\section*{Sommerfeld expansion and zero-temperature extrapolation at a narrow d-band peak}

\subsection*{Problem}

A d-band contact metal, standing in for Pd, is modelled by Kohn--Sham levels that do not change with temperature. The thermal changes of energy and entropy are then those of independent electrons at fixed electron number. The level energy $x$ and the chemical potential $\mu$ are measured from the zero-temperature Fermi level, $E_F=0$. The density of states per atom, both spins included, is
\begin{equation}
g(x)=g_b+\frac{n}{\pi}\,\frac{w}{(x-d)^2+w^2}.
\label{eq:dos}
\end{equation}
The assumed parameters are a background $g_b=1$~eV$^{-1}$, a peak weight of $n=0.3$ states and a half-width $w=0.05$~eV. All results belong to this model and are not data for Pd.

The occupations are $f=1/(e^{(x-\mu)/\tau}+1)$ with $\tau=k_BT=0.2$~eV. Let $E$ be the energy, $S$ the entropy, $A=E-TS$ the free energy and $E_0$ the ground-state energy, all per atom.

(a) For $d=0$, find $\Delta E=E-E_0$, $\Delta A=A-E_0$ and the error $\delta=(E+A)/2-E_0$ of the zero-temperature extrapolation.

(b) For a peak centred at an assumed $d=0.025$~eV above $E_F$, find $\mu$.

\subsection*{Wrong attempt}

\textbf{This attempt and its answers are wrong.} With $\theta$ the unit step, the Sommerfeld expansion for a smooth function $h$ of at most polynomial growth reads, as $\tau\to0$,
\begin{equation}
\int_{-\infty}^{\infty}h\,[f-\theta(-x)]\,dx=\int_0^\mu h\,dx+\frac{\pi^2}{6}\tau^2h'(\mu)+\frac{7\pi^4}{360}\tau^4h'''(\mu)+O(\tau^6).
\label{eq:som}
\end{equation}
For $h=g$ the left side vanishes, because the electron number is fixed. For $h=xg$ it equals $\Delta E$. With $g(0)>0$ this gives
\begin{equation}
\mu=-\frac{\pi^2}{6}\frac{g'(0)}{g(0)}\tau^2+O(\tau^4),\qquad
\Delta E=\frac{\pi^2}{6}g(0)\tau^2+O(\tau^4).
\label{eq:muE}
\end{equation}
At fixed electron number $E=A-\tau\,\partial A/\partial\tau$, and $S\to0$ as $\tau\to0$ for bounded $g$. A term $c\tau^m$ in $\Delta E$, with $m\ge2$, therefore corresponds to $-c\tau^m/(m-1)$ in $\Delta A$, so that
\begin{equation}
\Delta A=-\frac{\pi^2}{6}g(0)\tau^2+O(\tau^4),\qquad \delta=O(\tau^4).
\label{eq:A}
\end{equation}
The attempt now argues: ``The function $g$ is infinitely differentiable, so the remainders may be dropped at the given temperature,'' and writes
\begin{equation}
\Delta E=-\Delta A=\frac{\pi^2}{6}g(0)\tau^2,\qquad
\mu=-\frac{\pi^2}{6}\frac{g'(0)}{g(0)}\tau^2
\qquad\text{(wrong at this $\tau$)}.
\label{eq:wrong}
\end{equation}
In (a), $g(0)=g_b+n/(\pi w)=2.91$~eV$^{-1}$, which yields the wrong answers $\Delta E=-\Delta A=191$~meV and $\delta=0$. In (b), $g(0)=2.53$~eV$^{-1}$ and $g'(0)=2nwd/[\pi(d^2+w^2)^2]=24.4$~eV$^{-2}$, which yields the wrong answer $\mu=-636$~meV.

\subsection*{The symptom}

The entropy is
\begin{equation}
\frac{S}{k_B}=-\int_{-\infty}^{\infty}g\,[f\ln f+(1-f)\ln(1-f)]\,dx .
\label{eq:S}
\end{equation}
Each state contributes at most $\ln2$, the value at $f=1/2$. The peak holds $n$ states, so its entropy $S_p$ obeys $S_p/k_B\le n\ln2=0.208$.

In (a), Eq.~\eqref{eq:wrong} gives $S/k_B=(\Delta E-\Delta A)/\tau=\pi^2g(0)\tau/3$. The background accounts for $\pi^2g_b\tau/3$, since the series \eqref{eq:som} terminates for constant $g$. The attempt thus assigns to the peak
\begin{equation}
\frac{S_p}{k_B}=\frac{\pi n\tau}{3w}=1.26,
\end{equation}
which is 6.04 times the largest entropy its states can carry. The attempt violates the bound whenever $\tau/w>3\ln2/\pi=0.662$; here $\tau/w=4.0$.

\subsection*{The faulty line}

Equations \eqref{eq:som}--\eqref{eq:A} are correct statements about the limit $\tau\to0$. The fault is Eq.~\eqref{eq:wrong}, which uses them when $\tau$ exceeds the width of the peak.

The expansion replaces $g$ by its Taylor series across the thermal window $-\partial f/\partial x$. For $d=0$ that series has radius of convergence $w$, and the interval $|x|<w$ contains a fraction $\tanh(w/2\tau)=0.124$ of the window's weight. With $g''(0)=-2n/(\pi w^3)$, the next term of Eq.~\eqref{eq:som} gives for the peak
\begin{equation}
\Delta E_p=\frac{\pi n\tau^2}{6w}\left[1-\frac{7\pi^2}{10}\frac{\tau^2}{w^2}+O\!\left(\frac{\tau^4}{w^4}\right)\right].
\label{eq:next}
\end{equation}
At the given temperature the first dropped term is 111 times as large as the term kept.

\subsection*{Mended derivation}

\textbf{(a)} For $d=0$, $g$ is even, while $f-\theta(-x)$ is odd at $\mu=0$. The electron number is therefore conserved by $\mu=0$ at every temperature. Folding the energy integral and Eq.~\eqref{eq:S} onto $x>0$ gives
\begin{equation}
\Delta E=2\int_0^\infty\frac{x\,g(x)}{e^{x/\tau}+1}\,dx,\qquad
\Delta A=-2\tau\int_0^\infty g(x)\ln\!\left(1+e^{-x/\tau}\right)dx .
\label{eq:fold}
\end{equation}
The background contributes $\pi^2g_b\tau^2/6$ to $\Delta E$ and its negative to $\Delta A$. For the peak, put $x=2\pi\tau t$ and $z=w/(2\pi\tau)$. Binet's second formula for the digamma function $\psi$, combined with the duplication formula, gives for $z>0$
\begin{equation}
\int_0^\infty\frac{t\,dt}{(t^2+z^2)(e^{2\pi t}+1)}=\frac12\left[\psi\!\left(z+\tfrac12\right)-\ln z\right].
\end{equation}
Define
\begin{equation}
\Phi(z)=\ln\Gamma\!\left(z+\tfrac12\right)-z\ln z+z-\tfrac12\ln2\pi ,
\end{equation}
so that $\Phi'(z)=\psi(z+\tfrac12)-\ln z$ and $\Delta E_p=(nw/\pi)\Phi'(z)=2n\tau z\,\Phi'(z)$.

The relation $E=\partial(A/\tau)/\partial(1/\tau)$ becomes $d(\Delta A_p/\tau)/dz=2n\Phi'(z)$. The integration constant is zero, because $\Delta A_p/\tau$ vanishes as $\tau\to0$ and, by Stirling's formula, $\Phi$ vanishes as $z\to\infty$. Hence
\begin{equation}
\Delta E=\frac{\pi^2}{6}g_b\tau^2+2n\tau z\,\Phi'(z),\qquad
\Delta A=-\frac{\pi^2}{6}g_b\tau^2+2n\tau\,\Phi(z).
\label{eq:right}
\end{equation}
The background cancels in the mean, leaving
\begin{equation}
\delta=n\tau\,[\Phi(z)+z\Phi'(z)].
\label{eq:delta}
\end{equation}
For $\tau\ll w$, Eq.~\eqref{eq:next} and the rule $c\tau^m\to-c\tau^m/(m-1)$ give the leading term of $\delta$. For $\tau\gg w$ it follows from $\Phi(0)=-\tfrac12\ln2$ and $z\Phi'(z)\to0$ as $z\to0$:
\begin{equation}
\delta\simeq-\frac{7\pi^3}{180}\frac{n\tau^4}{w^3}\quad(\tau\ll w),\qquad
\delta\simeq-\frac{n\tau}{2}\ln2\quad(\tau\gg w).
\end{equation}
In the second limit the peak acts as a half-filled level of entropy $nk_B\ln2$. Its free energy is linear in $\tau$, and the mean removes half of that term.

The exact $\Delta E$ and $\Delta A$ of Eq.~\eqref{eq:right} are compared in the figure with the quadratic laws of Eq.~\eqref{eq:wrong} as functions of $\tau$, for $d=0$, $g_b=1$~eV$^{-1}$, $n=0.3$ and $w=0.05$~eV. The quadratic laws hold only for $\tau\ll w$; beyond that they overstate both magnitudes, $\Delta E$ more than $|\Delta A|$. The exact curves are therefore not mirror images, and their mean $\delta$ falls below zero, reaching $-11.7$~meV at the given $\tau=0.2$~eV.

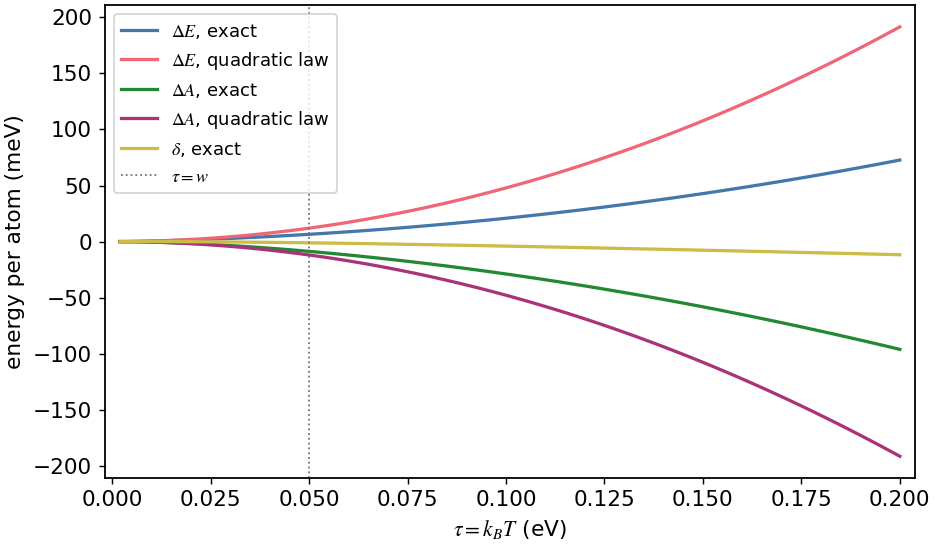

\textbf{(b)} At finite temperature the background gains $g_b\mu$ electrons. The peak holds $n[\tfrac12-\pi^{-1}\arctan(d/w)]$ electrons at $T=0$. Substituting $x=d+w\tan\varphi$ and $f=\tfrac12-\tfrac12\tanh[(x-\mu)/2\tau]$ turns number conservation into
\begin{equation}
g_b\mu+\frac{n}{\pi}\left[\arctan\frac dw-\frac12\int_{-\pi/2}^{\pi/2}\tanh\frac{d+w\tan\varphi-\mu}{2\tau}\,d\varphi\right]=0 .
\label{eq:mu}
\end{equation}
The left side increases with $\mu$, so the root is unique. Numerical solution gives $\mu=-27.2$~meV.

\subsection*{Size of the error}

With $z=0.0398$, Eqs.~\eqref{eq:right}, \eqref{eq:delta} and \eqref{eq:mu} give the mended column.

\begin{center}
\begin{tabular}{lrrr}
\hline
Quantity & Wrong & Mended & Wrong minus mended\\
\hline
(a) $\Delta E$ (meV) & $191.5$ & $72.7$ & $118.8$\\
(a) $\Delta A$ (meV) & $-191.5$ & $-96.1$ & $-95.3$\\
(a) $\delta$ (meV) & $0$ & $-11.7$ & $11.7$\\
(a) $S_p/k_B$ & $1.257$ & $0.186$ & $1.070$\\
(b) $\mu$ (meV) & $-636.3$ & $-27.2$ & $-609.1$\\
\hline
\end{tabular}
\end{center}

The mended entropy respects the bound $n\ln2$. The attempt overstates $\Delta E$ by a factor of 2.63, $|\Delta A|$ by 1.99 and $|\mu|$ by 23.4. The mean $(E+A)/2$ is closer to $E_0$ than either $E$ or $A$, but it lies $11.7$~meV per atom below $E_0$. Halving $\tau$ divides this error by 2.90, whereas a quartic law would divide it by 16. By Eq.~\eqref{eq:delta}, $|\delta|$ is down to $1$~meV at $\tau=47.2$~meV.

Lowering $\tau$ also tests the premise of a continuous $g$, since a finite $k$-mesh replaces $g$ by discrete levels. Take a spectrum symmetric about $E_F$ with no level at $E_F$. By Eq.~\eqref{eq:fold}, the nearest pair, at $\pm b$ with weight $p$ each, contributes
\begin{equation}
\Delta E=\frac{2pb}{e^{b/\tau}+1},\qquad
\Delta A=-2p\tau\ln\!\left(1+e^{-b/\tau}\right).
\end{equation}
For $\tau\ll b$ both are exponentially small, and $\Delta E/\Delta A\simeq-b/\tau$ in place of $-1$. The quadratic laws for $\Delta E$ and $\Delta A$, and with them the cancellation in $(E+A)/2$, thus fail for this discrete spectrum when $\tau\ll b$, as they do for the peak centred at $E_F$ when $\tau\gg w$.